## Appendix: Domain fraction and period of a c/a/c/a film

**Conventions.** The film fills $0<z<h$ on a thick, unbent substrate $z<0$; $x$ and $y$ lie in the plane along the cubic axes. The film is tetragonal with lattice parameters $a<c$. The substrate presents to it a square in-plane lattice of effective parameter $b$, and a cubic lattice of parameter $b$ is the reference state for all strains. Strains are small and linear. In the c domains the tetragonal axis points along $z$, in the a domains along $x$; their volume fractions are $\phi_c$ and $\phi_a=1-\phi_c$. The misfits are

$$e_a=\frac{b-a}{b},\qquad e_c=\frac{b-c}{b},\qquad s=e_a-e_c=\frac{c-a}{b}>0 .$$

A positive misfit asks for tension. Film and substrate share one isotropic elasticity with Young's modulus $E$, Poisson's ratio $\nu$ (with $0<\nu<1/2$) and shear modulus $G=E/[2(1+\nu)]$. The top surface is free of traction. The film is locked to the substrate, so its total in-plane strain, averaged over the domains, is zero.

### Problem 1. Compatible domains

Show that c and a domains can meet on planes with normal $\mathbf n=(1,0,1)/\sqrt2$ while carrying the same elastic strain, and find the in-plane components of that strain.

**Solution.** Relative to the reference lattice, the stress-free strains of the two domains are

$$\varepsilon^0_{(c)}=\mathrm{diag}(-e_a,-e_a,-e_c),\qquad \varepsilon^0_{(a)}=\mathrm{diag}(-e_c,-e_a,-e_a).$$

Their difference, a minus c, is $\mathrm{diag}(s,0,-s)$. A displacement stays continuous across a plane with normal $\mathbf n$ if its gradient jumps by a matrix $p_i n_j$. Take $\mathbf p=\sqrt2\,s\,(1,0,-1)$. Then

$$p_i n_j=s\begin{pmatrix}1&0&1\\0&0&0\\-1&0&-1\end{pmatrix},$$

where the row labels the displacement component and the column the derivative. The symmetric part is $\mathrm{diag}(s,0,-s)$, which is the required difference. The antisymmetric part is a relative rotation of the domains and adds no strain within them.

The stress-free strains therefore account for the whole jump in total strain, and the elastic strain $\epsilon$ can be the same in both domains. With equal moduli the stress is then uniform too, so tractions balance at every wall.

The total strain is $\varepsilon^0+\epsilon$. Setting its in-plane average to zero gives

$$\epsilon_{xx}=\phi_c e_a+(1-\phi_c)e_c\equiv\bar e,\qquad \epsilon_{yy}=e_a,\qquad \epsilon_{xy}=0 .$$

This state satisfies the locking condition on average. The periodic mismatch that remains at $z=0$ is treated in Problems 4 and 5.

### Problem 2. Average elastic energy

Find the elastic energy density $w$ of the uniform state as a function of $\phi_c$.

**Solution.** The free surface sets $\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0$. The shear strains vanish, and $\sigma_{zz}=0$ gives

$$\epsilon_{zz}=-\frac{\nu}{1-\nu}(\bar e+e_a).$$

Hooke's law then reduces to its plane-stress form,

$$\sigma_{xx}=\frac{E}{1-\nu^2}(\bar e+\nu e_a),\qquad \sigma_{yy}=\frac{E}{1-\nu^2}(e_a+\nu\bar e).$$

The energy density is $w=\tfrac12(\sigma_{xx}\bar e+\sigma_{yy}e_a)$, or

$$w=\frac{E}{2(1-\nu^2)}\left(\bar e^2+e_a^2+2\nu\bar e e_a\right).$$

Completing the square in $\bar e$ separates the part that the domains can change:

$$w(\phi_c)=\frac{E}{2(1-\nu^2)}\left(\bar e+\nu e_a\right)^2+\frac{E e_a^2}{2}.$$

### Problem 3. Equilibrium fraction

Minimise $w$ over $\phi_c$. Give the stress, the residual energy and the interval of $b$ in which both domains are present.

**Solution.** The second term of $w$ does not contain $\phi_c$, and the first is a square. The minimum is at $\bar e=-\nu e_a$. Since $\bar e=e_a-(1-\phi_c)s$, this means $(1-\phi_c)s=(1+\nu)e_a$, and

$$\boxed{\phi_c=1-\frac{(1+\nu)\,e_a}{e_a-e_c}=1-(1+\nu)\frac{b-a}{c-a}}$$

The stresses at the minimum are

$$\sigma_{xx}=0,\qquad \sigma_{yy}=E e_a .$$

The domain mixture removes the stress along $x$, the direction of the tetragonal axis in the a domains. Along $y$ both domains show the parameter $a$, so changing their proportions cannot alter the misfit there. What remains is a uniaxial stress with energy density

$$w_{\min}=\frac{E e_a^2}{2}.$$

For comparison, a film of c domains alone has $\bar e=e_a$ and $w(1)=E e_a^2/(1-\nu)$. For $e_a\neq0$ the ratio is $w_{\min}/w(1)=(1-\nu)/2$.

The fraction lies between 0 and 1 when

$$a\le b\le a+\frac{c-a}{1+\nu}.$$

Because $w$ is a convex parabola in $\phi_c$, its constrained minimum outside this interval is at an end: $\phi_c=1$ for smaller $b$ and $\phi_c=0$ for larger $b$.

### Problem 4. Energy of a periodic mismatch

Two half-spaces are joined at $z=0$ across a displacement jump $\Delta u=u(0^+)-u(0^-)=q\cos kx$, with $k>0$. The jump is directed along either $x$ or $z$, and the deformation is plane strain, $\epsilon_{yy}=0$. Find the elastic energy per unit area.

**Solution.** Use the Airy function $\chi$ with

$$\sigma_{xx}=\frac{\partial^2\chi}{\partial z^2},\qquad \sigma_{zz}=\frac{\partial^2\chi}{\partial x^2},\qquad \sigma_{xz}=-\frac{\partial^2\chi}{\partial x\,\partial z}.$$

*Jump along $x$.* Take

$$\chi_1=\frac{Gq}{2(1-\nu)}\,z\,e^{-k|z|}\sin kx .$$

It is biharmonic in each half-space. At $z=0$ it gives $\sigma_{zz}=0$ and

$$\sigma_{xz}=-\frac{Gkq}{2(1-\nu)}\cos kx .$$

Just above the interface, $\epsilon_{xx}=[(1-\nu)\sigma_{xx}-\nu\sigma_{zz}]/(2G)=-\tfrac12kq\sin kx$, so $u_x(0^+)=\tfrac12q\cos kx$. Since $\chi_1$ is odd in $z$, $u_x$ is odd and $u_z$ is even. The jump in $u_x$ is thus $q\cos kx$, and $u_z$ is continuous.

*Jump along $z$.* Take

$$\chi_2=\frac{Gq}{2(1-\nu)k}\,(1+k|z|)\,e^{-k|z|}\cos kx .$$

Now $\sigma_{xz}=0$ at $z=0$, while $\sigma_{zz}=-Gkq\cos kx/[2(1-\nu)]$. Integrating $\epsilon_{zz}=[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}]/(2G)$ from the interface to infinity gives $u_z(0^+)=\tfrac12q\cos kx$. Here $\chi_2$ is even, so $u_z$ is odd and $u_x$ is continuous.

By Clapeyron's theorem the stored energy per area is $-\tfrac12\langle\sigma_{xz}\Delta u_x+\sigma_{zz}\Delta u_z\rangle$, averaged over $x$. With $\langle\cos^2kx\rangle=\tfrac12$, either jump costs

$$W_k=\frac{Gkq^2}{8(1-\nu)} .$$

When both jumps are present their energies add: the first field has no $\sigma_{zz}$ at the interface and the second no $\sigma_{xz}$, so the mixed work vanishes.

### Problem 5. Domain period

The pattern repeats with period $D$ along $x$, the walls have energy $\gamma$ per area, and $0<\phi_c<1$. The film is thick enough for the factor $e^{-2\pi h/D}$ to be neglected. Find the equilibrium period at fixed $\phi_c$, and show that the fraction of Problem 3 is the thick-film limit.

**Solution.** The matrix in Problem 1 gives the jumps in slope along the interface: $s$ for $u_x$ and $-s$ for $u_z$. The mean slope of $u_x$ is zero by locking; that of $u_z$ is set to zero by a rigid rotation of the laminate. With $\theta(x)=1$ in a domains and 0 in c domains,

$$\frac{\partial u_x}{\partial x}=s(\theta-\phi_a),\qquad \frac{\partial u_z}{\partial x}=-s(\theta-\phi_a).$$

Put the origin at the centre of an a domain. The Fourier series is

$$\theta-\phi_a=\sum_{n=1}^{\infty}\frac{2\sin(\pi n\phi_a)}{\pi n}\cos k_nx,\qquad k_n=\frac{2\pi n}{D}.$$

Dividing by $k_n$ gives the displacement amplitude of each component,

$$q_n=\frac{sD\,|\sin(\pi n\phi_a)|}{\pi^2n^2}.$$

The substrate surface has no such pattern, so these displacements must be cancelled by elastic jumps of the same amplitude. Their fields decay as in Problem 4. At the free surface they carry $e^{-k_nh}$, which is why the film can be treated as a half-space here. Different harmonics are orthogonal, and the uniform stress does no net work on strains that average to zero over a period.

Adding the two components and all harmonics, and using $\sin^2(\pi n\phi_a)=\sin^2(\pi n\phi_c)$, gives an interface energy per area $\beta Gs^2D$ with

$$\beta=\frac{S(\phi_c)}{2\pi^3(1-\nu)},\qquad S(\phi_c)=\sum_{n=1}^{\infty}\frac{\sin^2(\pi n\phi_c)}{n^3}.$$

Each period contains two inclined walls, each with area $\sqrt2\,h$ per unit length along $y$. The pattern energy per film area is

$$g(D)=\frac{2\sqrt2\,\gamma h}{D}+\beta Gs^2D .$$

Setting $dg/dD=0$ yields

$$\boxed{D=\left(\frac{2\sqrt2}{\beta}\,\frac{\gamma h}{G(e_a-e_c)^2}\right)^{1/2}}$$

and the minimum value

$$g_{\min}=2\left(2\sqrt2\,\gamma h\,\beta Gs^2\right)^{1/2}.$$

The second derivative of $g$ is positive, so this is a minimum. At fixed $\phi_c$ the ratio $D/h$ falls as $h^{-1/2}$.

The total energy per area is $hw(\phi_c)+g_{\min}(\phi_c)$. Both terms of $g$ are positive. A fraction that minimises the total can therefore exceed the smallest $w$ by at most $g_{\min}/h$, evaluated at the fraction of Problem 3. This bound falls as $h^{-1/2}$. Since $w$ is a parabola with a single minimum, the equilibrium fraction tends to the boxed result of Problem 3 as $h\to\infty$.

### Problem 6. BaTiO₃ on MgO after cooling

A BaTiO₃ film of thickness 2000 nm on MgO is cooled from 1000 K to 300 K. Find its domain fraction, residual stress and domain period in the model above.

**Solution.** The compiled lattice constants of bulk tetragonal BaTiO₃ at 300 K, listed by Wikipedia, are $a$ = 3.994 Å and $c$ = 4.034 Å. The remaining parameters are those of a model film and substrate.

At 1000 K the film is taken to be cubic and free of mean misfit stress, with misfit dislocations at the interface. Its in-plane parameter there is assumed to be $b_g$ = 4.04 Å. On cooling no dislocations are added or removed, so $b$ contracts with the substrate:

$$b=b_g\left[1-\alpha(T_g-T)\right].$$

The mean substrate expansion coefficient is assumed to be $\alpha$ = 1.3 × 10⁻⁵ K⁻¹. Also assumed are $\nu$ = 0.3, $E$ = 130 GPa and $\gamma$ = 0.005 J/m².

*Misfits.* The formula gives $b$ = 4.003 Å, hence $e_a$ = 0.00231 and $e_c$ = −0.00768. The film would be stretched as a c domain and compressed along $x$ as an a domain. The interval for a mixture runs from 3.994 Å to 4.025 Å, and $b$ lies inside it.

*Fraction.* The result of Problem 3 gives

$\phi_c$ = 0.700, $\phi_a$ = 0.300.

*Stress and energy.* Along $x$ the mean stress vanishes. Along $y$ the tension is $Ee_a$ = 300 MPa, with residual energy density 3.46 × 10⁵ J/m³. This is 0.350 times the energy density of a film of c domains alone.

The plot below shows the average elastic energy density $w$, without the pattern energy, against $b$ for c domains alone, a domains alone and the equilibrium fraction, with $a$, $c$, $E$ = 130 GPa and $\nu$ = 0.3 held fixed. Between the two limits the mixture lies below both single-domain curves. It joins the c curve smoothly at the lower limit and the a curve at the upper one.

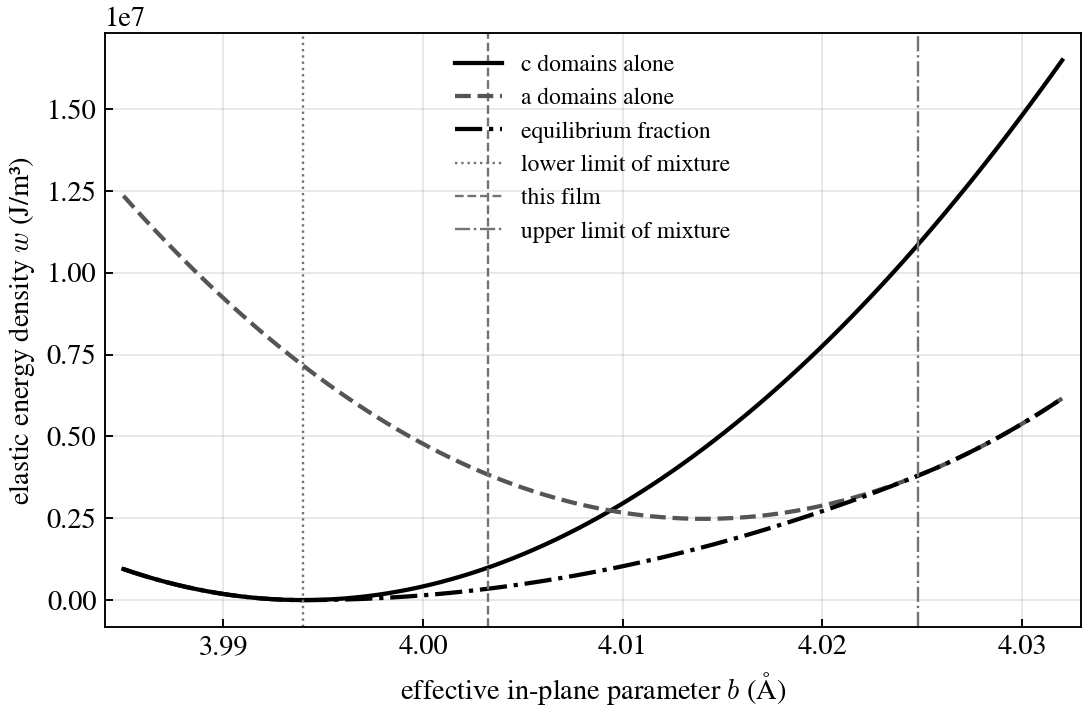

*Period.* The sum is $S$ = 0.792, so $\beta$ = 0.0182. With $G$ = 50.0 GPa the period is $D$ = 557 nm. The neglected factor $e^{-2\pi h/D}$ is 1.6 × 10⁻¹⁰.

*Finite thickness.* Minimising $hw(\phi_c)+g_{\min}(\phi_c)$ numerically at this thickness gives $\phi_c$ = 0.706. The pattern energy thus raises the c fraction by 0.0057 above its thick-film value.

*Role of cooling.* The boxed fraction falls linearly with $b$, so a stronger substrate contraction leaves more c domains. With all other parameters unchanged, two further assumed values of $\alpha$ show the trend:

| $\alpha$ (K⁻¹) | $b$ (Å) | $\phi_c$ |
|---|---|---|
| 1.1 × 10⁻⁵ | 4.009 | 0.516 |
| 1.3 × 10⁻⁵ | 4.003 | 0.700 |
| 1.5 × 10⁻⁵ | 3.998 | 0.884 |

If the substrate did not contract at all, $b$ would remain at 4.04 Å, above the mixture interval, and the minimum within the c/a family would be at $\phi_c=0$. In this model it is the contraction of the substrate during cooling that brings the film into the range where c and a domains coexist.